\section*{The chemical Hamiltonian approach: removing the superposition error before solving}

One electron moves in the field of two fixed nuclei $A$ and $B$, of charges $Z_A$ and $Z_B$, a distance $R>0$ apart. We use the nonrelativistic Hamiltonian in atomic units, with lengths in bohr and energies in hartree:
\begin{equation}
h=T+V_A+V_B,\qquad T=-\tfrac12\nabla^2,\qquad V_A=-\frac{Z_A}{r_A},\qquad V_B=-\frac{Z_B}{r_B}.
\end{equation}
Here $r_A$ and $r_B$ are the distances of the electron from the nuclei. The monomer Hamiltonians are $h_A=T+V_A$ and $h_B=T+V_B$.

Each monomer owns a finite set of real basis functions $\chi_\mu$, for which $h_A\chi_\mu$ and $h_B\chi_\mu$ are square-integrable. The two sets together form the dimer basis, which we take to be linearly independent, with the functions of $A$ listed first. Its overlap matrix $\mathbf S$ has diagonal blocks $\mathbf S_A$, $\mathbf S_B$ and off-diagonal blocks $\mathbf S_{AB}$, $\mathbf S_{BA}$. All matrices are real, so Hermitian means symmetric. The functions of $B$ are called \emph{ghosts} when they stay in the basis while $Z_B$ is set to zero.

\subsection*{Problem 1. The monomer equation as a projection}

In its own basis, monomer $A$ has solutions $\varphi=\sum_{\mu\in A}c_\mu\chi_\mu$ with
\begin{equation}\label{eq:mono}
\mathbf h^A_{AA}\,\mathbf c=\varepsilon\,\mathbf S_A\mathbf c,\qquad
(\mathbf h^A)_{\lambda\mu}=\langle\chi_\lambda|h_A|\chi_\mu\rangle ,
\end{equation}
where the subscripts $AA$ select a block. Show that
\begin{equation}\label{eq:proj}
P_A=\sum_{\mu,\nu\in A}|\chi_\mu\rangle\,(\mathbf S_A^{-1})_{\mu\nu}\,\langle\chi_\nu|
\end{equation}
is the orthogonal projector on the span of the monomer basis, and use it to rewrite \eqref{eq:mono}.

\emph{Predict first: does $\varphi$ have to satisfy $h_A\varphi=\varepsilon\varphi$, or something weaker?}

\paragraph{Solution.} For $\kappa\in A$ we have $P_A\chi_\kappa=\sum_\mu\chi_\mu(\mathbf S_A^{-1}\mathbf S_A)_{\mu\kappa}=\chi_\kappa$. A function orthogonal to all $\chi_\nu$ of $A$ is sent to zero. These two properties define the orthogonal projector, so $P_A^2=P_A=P_A^\dagger$. Applying it to $h_A\varphi$ and using \eqref{eq:mono} gives
\begin{equation}\label{eq:projected}
P_Ah_A\varphi=\sum_{\mu\in A}\chi_\mu\,(\mathbf S_A^{-1}\mathbf h^A_{AA}\mathbf c)_\mu=\varepsilon\varphi .
\end{equation}
The monomer calculation thus solves a projected equation. In the unprojected equation it leaves the residual
\begin{equation}\label{eq:residual}
(h_A-\varepsilon)\varphi=(1-P_A)h_A\varphi ,
\end{equation}
which is orthogonal to every basis function of $A$.

\subsection*{Problem 2. What a ghost does}

Let $\varepsilon$ be the lowest root of \eqref{eq:mono}, and let $\varepsilon_{\rm gh}$ be the lowest root of $h_A$ in the dimer basis. Define the basis set superposition error of the monomer as $x=\varepsilon-\varepsilon_{\rm gh}$. Find a condition under which $x>0$.

\emph{Predict first: a ghost carries no potential. Through which quantity can it change the energy?}

\paragraph{Solution.} The dimer basis contains the monomer basis, so the Rayleigh--Ritz principle gives $x\ge0$. Take the trial function $\psi=\varphi+\eta\chi_\nu$, with $\chi_\nu$ a ghost and $\eta$ real. Since $\langle\varphi|h_A-\varepsilon|\varphi\rangle=0$, equation \eqref{eq:residual} yields
\begin{equation}
\langle\psi|h_A-\varepsilon|\psi\rangle=2\eta\,d_\nu+\eta^2\langle\chi_\nu|h_A-\varepsilon|\chi_\nu\rangle,
\qquad d_\nu=\langle\chi_\nu|(1-P_A)h_A|\varphi\rangle .
\end{equation}
If $d_\nu\ne0$, a sufficiently small $\eta$ of the opposite sign makes this expression negative. The energy of $\psi$ then lies below $\varepsilon$, and $x>0$. A ghost therefore lowers the energy whenever it overlaps the residual of the monomer calculation.

\subsection*{Problem 3. Removing the coupling}

Split $h\chi_\mu$, for $\mu\in A$, into a part inside the monomer span, an interaction, and a remainder. Build a matrix from which the coupling $d_\nu$ is absent, and compare it with the conventional matrix $H_{\lambda\mu}=\langle\chi_\lambda|h|\chi_\mu\rangle$.

\emph{Predict first: which term must go, and does the matrix have to stay symmetric?}

\paragraph{Solution.} Inserting $1=P_A+(1-P_A)$ in front of $h_A$ gives
\begin{equation}
h\chi_\mu=P_Ah_A\chi_\mu+V_B\chi_\mu+(1-P_A)h_A\chi_\mu .
\end{equation}
The first term lies in the monomer span, and the second is the interaction with nucleus $B$. The third depends on neither the charge nor the position of $B$, and it is the source of $d_\nu$. The chemical Hamiltonian approach (CHA) drops it, which amounts to replacing $h_A\chi_\mu$ by $P_Ah_A\chi_\mu$. Treating $B$ in the same way, we obtain
\begin{equation}\label{eq:cha}
\tilde H_{\lambda\mu}=
\begin{cases}
\langle\chi_\lambda|P_Ah_A+V_B|\chi_\mu\rangle, & \mu\in A,\\
\langle\chi_\lambda|P_Bh_B+V_A|\chi_\mu\rangle, & \mu\in B.
\end{cases}
\end{equation}
We define the CHA electronic energies as the eigenvalues of $\tilde{\mathbf H}\mathbf C=\tilde E\,\mathbf S\mathbf C$.

When $\lambda$ and $\mu$ belong to the same monomer, the projector acts on $\chi_\lambda$ as the identity and the element is unchanged. For $\lambda\in B$ and $\mu\in A$ we insert \eqref{eq:proj}, with the result
\begin{equation}\label{eq:blocks}
\tilde{\mathbf H}=\mathbf H-
\begin{pmatrix}\mathbf 0&\boldsymbol\Delta_{AB}\\ \boldsymbol\Delta_{BA}&\mathbf 0\end{pmatrix},
\qquad
\boldsymbol\Delta_{BA}=\mathbf h^A_{BA}-\mathbf S_{BA}\mathbf S_A^{-1}\mathbf h^A_{AA}.
\end{equation}
The block $\boldsymbol\Delta_{AB}$ follows by exchanging $A$ and $B$. Because $\mathbf H$ is symmetric, $\tilde{\mathbf H}$ is symmetric if and only if $\boldsymbol\Delta_{AB}=\boldsymbol\Delta_{BA}^{\mathsf T}$. One block is built from $h_A$ and the other from $h_B$, and Problem 7 gives a case in which this equality fails. The CHA matrix is therefore non-Hermitian in general.

\subsection*{Problem 4. The monomer among ghosts}

Set $Z_B=0$ in \eqref{eq:cha}. Take any solution of \eqref{eq:mono}, pad its coefficient vector with zeros on the ghosts, and apply $\tilde{\mathbf H}$.

\emph{Predict first: which columns of $\tilde{\mathbf H}$ enter the product?}

\paragraph{Solution.} The zeros remove the ghost columns, and $V_B=0$ in the remaining ones. By \eqref{eq:projected}, row $\lambda$ of the product is
\begin{equation}
\sum_{\mu\in A}\tilde H_{\lambda\mu}c_\mu=\langle\chi_\lambda|P_Ah_A|\varphi\rangle=\varepsilon\,\langle\chi_\lambda|\varphi\rangle .
\end{equation}
This holds for the ghost rows as well as for the rows of $A$, so
\begin{equation}\label{eq:theorem}
\tilde{\mathbf H}\begin{pmatrix}\mathbf c\\ \mathbf 0\end{pmatrix}
=\varepsilon\,\mathbf S\begin{pmatrix}\mathbf c\\ \mathbf 0\end{pmatrix}.
\end{equation}
Every monomer-basis solution is an exact right eigenvector with its eigenvalue unchanged, whatever the number, shape and position of the ghosts. The superposition error of that state has been removed a priori, in the construction of the matrix.

To locate the other roots, note that $P_Ah_A\chi_\mu$ expands in the functions of $A$ with the coefficients $\mathbf S_A^{-1}\mathbf h^A_{AA}$. Hence
\begin{equation}
\mathbf S^{-1}\tilde{\mathbf H}=
\begin{pmatrix}\mathbf S_A^{-1}\mathbf h^A_{AA}&\mathbf X\\ \mathbf 0&\mathbf Y\end{pmatrix},
\end{equation}
where $\mathbf X$ and $\mathbf Y$ come from the ghost columns. The spectrum of this block triangular matrix consists of the monomer eigenvalues and the eigenvalues of $\mathbf Y$. The factorisation does not order the two groups, so we identify the monomer state by its vector in \eqref{eq:theorem}.

\subsection*{Problem 5. The complete-basis limit}

Enlarge the basis of $A$ through nested finite sets whose spans together are dense in the space of square-integrable functions. Follow the removed term for a fixed $\chi_\mu$.

\emph{Predict first: does the modification of $\mathbf H$ survive the limit?}

\paragraph{Solution.} The norm of $(1-P_A)h_A\chi_\mu$ is the distance of the fixed, square-integrable function $h_A\chi_\mu$ from the monomer span. By the density premise this distance tends to zero. For a fixed $\chi_\lambda$ of $B$, the Cauchy--Schwarz inequality then gives
\begin{equation}
|H_{\lambda\mu}-\tilde H_{\lambda\mu}|\le\|\chi_\lambda\|\,\|(1-P_A)h_A\chi_\mu\|\longrightarrow0 .
\end{equation}
The removed term thus vanishes for a complete monomer basis, where $P_A=1$. If both monomer bases are completed, each fixed element of $\tilde{\mathbf H}$ tends to the conventional one.

The removed term also vanishes in a finite basis if $\chi_\mu$ is an eigenfunction of $h_A$, because $h_A\chi_\mu$ then lies in the span. The hydrogen function $e^{-r_A}$, with $h_Ae^{-r_A}=-\tfrac12e^{-r_A}$ for $Z_A=1$, is such a case.

\subsection*{Problem 6. A minimal Gaussian basis for $\mathrm H_2^+$}

Take $Z_A=Z_B=1$ and one normalised Gaussian on each proton,
\begin{equation}
a=(2\alpha/\pi)^{3/4}e^{-\alpha r_A^2},\qquad b=(2\alpha/\pi)^{3/4}e^{-\alpha r_B^2}.
\end{equation}
Find the integrals, choose $\alpha$ to minimise the atomic energy, and evaluate the removed element $\delta=\langle b|(1-P_A)h_A|a\rangle$.

\emph{Predict first: at large $R$, does the kinetic or the potential part dominate $\delta$?}

\paragraph{Solution.} Completing the square shows that $ab$ is $s$ times the normalised density $(2\alpha/\pi)^{3/2}e^{-2\alpha r^2}$ centred at the midpoint, where
\begin{equation}
s=\langle b|a\rangle=e^{-\alpha R^2/2}.
\end{equation}
The products $a^2$ and $b^2$ are the same density centred on the nuclei. If its centre lies a distance $\ell$ from $A$, the mean of $r_A^2$ is $3/(4\alpha)+\ell^2$. By Gauss's law the mean of $1/r_A$ is $\operatorname{erf}(\sqrt{2\alpha}\,\ell)/\ell$, which tends to $2\sqrt{2\alpha/\pi}$ as $\ell\to0$. With $Ta=(3\alpha-2\alpha^2r_A^2)\,a$ and $\ell=0$, $R/2$ or $R$, we find
\begin{equation}
\begin{aligned}
\tau&=\langle a|T|a\rangle=\tfrac32\alpha,\\
\varepsilon&=\langle a|h_A|a\rangle=\tfrac32\alpha-2\sqrt{2\alpha/\pi},\\
t&=\langle b|T|a\rangle=s\left(\tfrac32\alpha-\tfrac12\alpha^2R^2\right),\\
u&=\langle b|V_A|b\rangle=\langle a|V_B|a\rangle=-\frac1R\operatorname{erf}\bigl(\sqrt{2\alpha}\,R\bigr),\\
v&=\langle b|V_A|a\rangle=\langle b|V_B|a\rangle=-\frac{2s}{R}\operatorname{erf}\bigl(\sqrt{\alpha/2}\,R\bigr).
\end{aligned}
\end{equation}
Setting $d\varepsilon/d\alpha=\tfrac32-\sqrt{2/(\pi\alpha)}$ to zero gives $\alpha=8/(9\pi)=0.283$ bohr$^{-2}$ and $\varepsilon=-4/(3\pi)=-0.424$ hartree.

Here $P_A=|a\rangle\langle a|$, so $P_Ah_Aa=\varepsilon a$ and
\begin{equation}\label{eq:delta}
\delta=t+v-s\varepsilon
=s\left[2\sqrt{\frac{2\alpha}{\pi}}-\frac{\alpha^2R^2}{2}-\frac2R\operatorname{erf}\bigl(\sqrt{\alpha/2}\,R\bigr)\right].
\end{equation}
At large $R$ the kinetic term dominates: $\delta\sim-\tfrac12\alpha^2R^2s$, where $\sim$ means that the ratio of the two sides tends to one.

\subsection*{Problem 7. A hydrogen atom beside a ghost}

Keep $b$ in the basis but set $Z_B=0$. Solve the conventional and the CHA eigenvalue problems.

\emph{Predict first: is the conventional lowering of first or of second order in $\delta$?}

\paragraph{Solution.} The matrices are
\begin{equation}
\mathbf S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad
\mathbf H=\begin{pmatrix}\varepsilon&s\varepsilon+\delta\\ s\varepsilon+\delta&\tau+u\end{pmatrix}.
\end{equation}
With $E=\varepsilon-x$, the condition $\det(\mathbf H-E\mathbf S)=0$ becomes
\begin{equation}
(1-s^2)x^2+Dx-\delta^2=0,\qquad D=\tau+u-\varepsilon-2s\delta .
\end{equation}
For $\delta\ne0$ the two roots have opposite signs, and the positive one is the superposition error:
\begin{equation}\label{eq:bsse}
x=\frac{2\delta^2}{D+\sqrt{D^2+4(1-s^2)\delta^2}}\sim\frac{\delta^2}{\tau-\varepsilon}\qquad(R\to\infty).
\end{equation}
The lowering is of second order in $\delta$.

For the CHA, the first column comes from $P_Ah_Aa=\varepsilon a$. The ghost has $h_B=T$, so the second column comes from $P_BTb+V_Ab=\tau b+V_Ab$. Thus
\begin{equation}
\tilde{\mathbf H}=\begin{pmatrix}\varepsilon&s\tau+v\\ s\varepsilon&\tau+u\end{pmatrix},\qquad
\det(\tilde{\mathbf H}-\tilde E\mathbf S)=(\varepsilon-\tilde E)\bigl[(1-s^2)(\tau-\tilde E)+u-sv\bigr].
\end{equation}
The first column is $\varepsilon$ times the first column of $\mathbf S$, so $(1,0)^{\mathsf T}$ is a right eigenvector with eigenvalue $\varepsilon$, as \eqref{eq:theorem} requires. The second root is
\begin{equation}
\varepsilon'=\tau+\frac{u-sv}{1-s^2}.
\end{equation}
The off-diagonal elements differ by
\begin{equation}
s\tau+v-s\varepsilon=s\left[2\sqrt{\frac{2\alpha}{\pi}}-\frac2R\operatorname{erf}\bigl(\sqrt{\alpha/2}\,R\bigr)\right]>0,
\end{equation}
because $\operatorname{erf}y<2y/\sqrt\pi$ for $y>0$. The matrix is therefore non-Hermitian at every $R>0$. The same difference is the second component of $(1,0)(\tilde{\mathbf H}-\varepsilon\mathbf S)$, so the monomer vector is not a left eigenvector.

\subsection*{Problem 8. $\mathrm H_2^+$ at large separation}

Restore $Z_B=1$. Define the interaction energy as $W=E+1/R-\varepsilon$, measured from an atom in its own basis and a bare proton. Compare the conventional value, the CHA value, and the counterpoise value, in which the atomic reference $\varepsilon$ is replaced by $\varepsilon_{\rm gh}=\varepsilon-x$.

\emph{Predict first: do the CHA and the counterpoise correction shift $W$ by the same amount?}

\paragraph{Solution.} Equations \eqref{eq:cha} and \eqref{eq:blocks} give
\begin{equation}
\tilde{\mathbf H}=\begin{pmatrix}\varepsilon+u&s\varepsilon+v\\ s\varepsilon+v&\varepsilon+u\end{pmatrix},\qquad
\mathbf H=\tilde{\mathbf H}+\begin{pmatrix}0&\delta\\ \delta&0\end{pmatrix}.
\end{equation}
The two monomers are equivalent, so both removed elements equal $\delta$ and $\tilde{\mathbf H}$ is symmetric in this case. Both problems have the eigenvectors $(1,\pm1)^{\mathsf T}$. The expectation value of $h$ in a CHA eigenvector is consequently the conventional energy, and the two methods differ through their eigenvalues:
\begin{equation}\label{eq:W}
\tilde W_\pm=\frac1R+\frac{u\pm v}{1\pm s},\qquad
W_\pm=\tilde W_\pm\pm\frac{\delta}{1\pm s},\qquad
W_\pm^{\rm CP}=W_\pm+x .
\end{equation}
For the symmetric state, \eqref{eq:delta}, \eqref{eq:bsse} and \eqref{eq:W} give the following values, with all energies in hartree.

\begin{center}
\begin{tabular}{lccc}
\hline
$R$ (bohr) & $4$ & $6$ & $8$\\
\hline
Overlap $s$ & $0.104$ & $0.00614$ & $1.17 \times 10^{-4}$\\
Removed element $\delta$ & $-0.0286$ & $-0.00568$ & $-2.29 \times 10^{-4}$\\
Ghost lowering $x$ & $0.00135$ & $4.73 \times 10^{-5}$ & $7.28 \times 10^{-8}$\\
Second CHA ghost root $\varepsilon'$ & $0.177$ & $0.258$ & $0.299$\\
Conventional $W_+$ & $-0.0479$ & $-0.00666$ & $-2.44 \times 10^{-4}$\\
Counterpoise $W_+^{\rm CP}$ & $-0.0465$ & $-0.00661$ & $-2.44 \times 10^{-4}$\\
CHA $\tilde W_+$ & $-0.0220$ & $-0.00101$ & $-1.46 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

At all three distances $\varepsilon'>\varepsilon$, so the unchanged atomic energy is the lower CHA root of the ghost problem. The CHA shift $-\delta/(1+s)$ is of first order in $\delta$, whereas the counterpoise shift $x$ is of second order. At $R=6$ bohr the first is $119$ times the second.

The separation $R$ is varied continuously in the plot, which shows the three interaction energies of the symmetric state, with their signs reversed, and the ghost lowering $x$ on a logarithmic scale at fixed $\alpha=0.283$ bohr$^{-2}$. The conventional and counterpoise curves almost coincide, because their difference $x$ stays far below both. The CHA curve starts close to them and falls away as $R$ grows, since the removed element $\delta$ supplies an increasing share of the conventional binding.

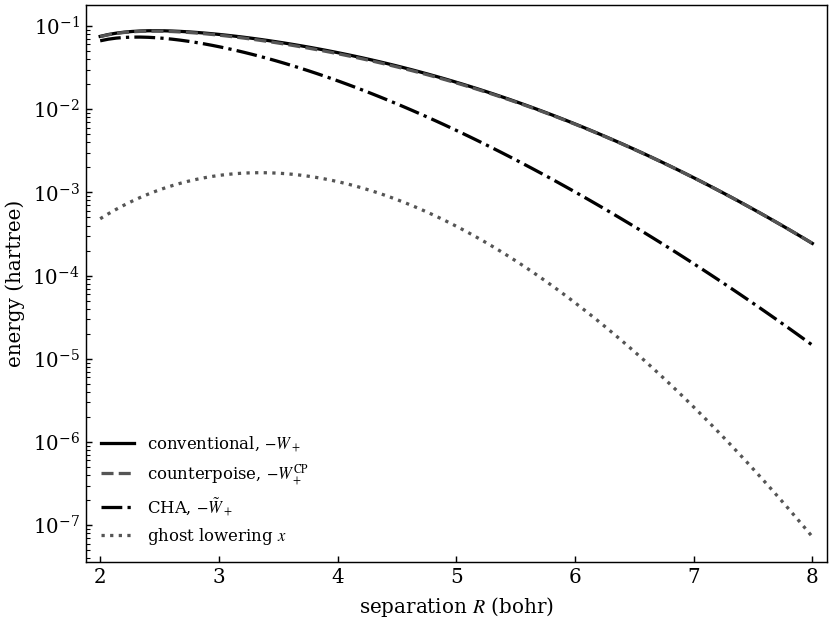

For the limit of large $R$, write $\operatorname{erfc}=1-\operatorname{erf}$ in \eqref{eq:W}:
\begin{equation}
\tilde W_+=\frac{-s+2s\operatorname{erfc}\bigl(\sqrt{\alpha/2}\,R\bigr)+\operatorname{erfc}\bigl(\sqrt{2\alpha}\,R\bigr)}{R\,(1+s)} .
\end{equation}
Since $\operatorname{erfc}y\le e^{-y^2}$ for $y\ge0$, the last two terms of the numerator are at most $2s^2$ and $s^4$. Together with the asymptotic forms of $\delta$ and $x$, this gives
\begin{equation}
\tilde W_+\sim-\frac sR,\qquad W_+\sim W_+^{\rm CP}\sim-\tfrac12\alpha^2R^2s\qquad(R\to\infty).
\end{equation}
In this basis the leading term of both the conventional and the counterpoise interaction energy comes from the monomer residual $(1-P_A)h_Aa$. The CHA eigenvalue contains no contribution from that residual. Its atomic reference is $\varepsilon$ with or without the ghost, so the counterpoise correction to $\tilde W_\pm$ is zero at every separation.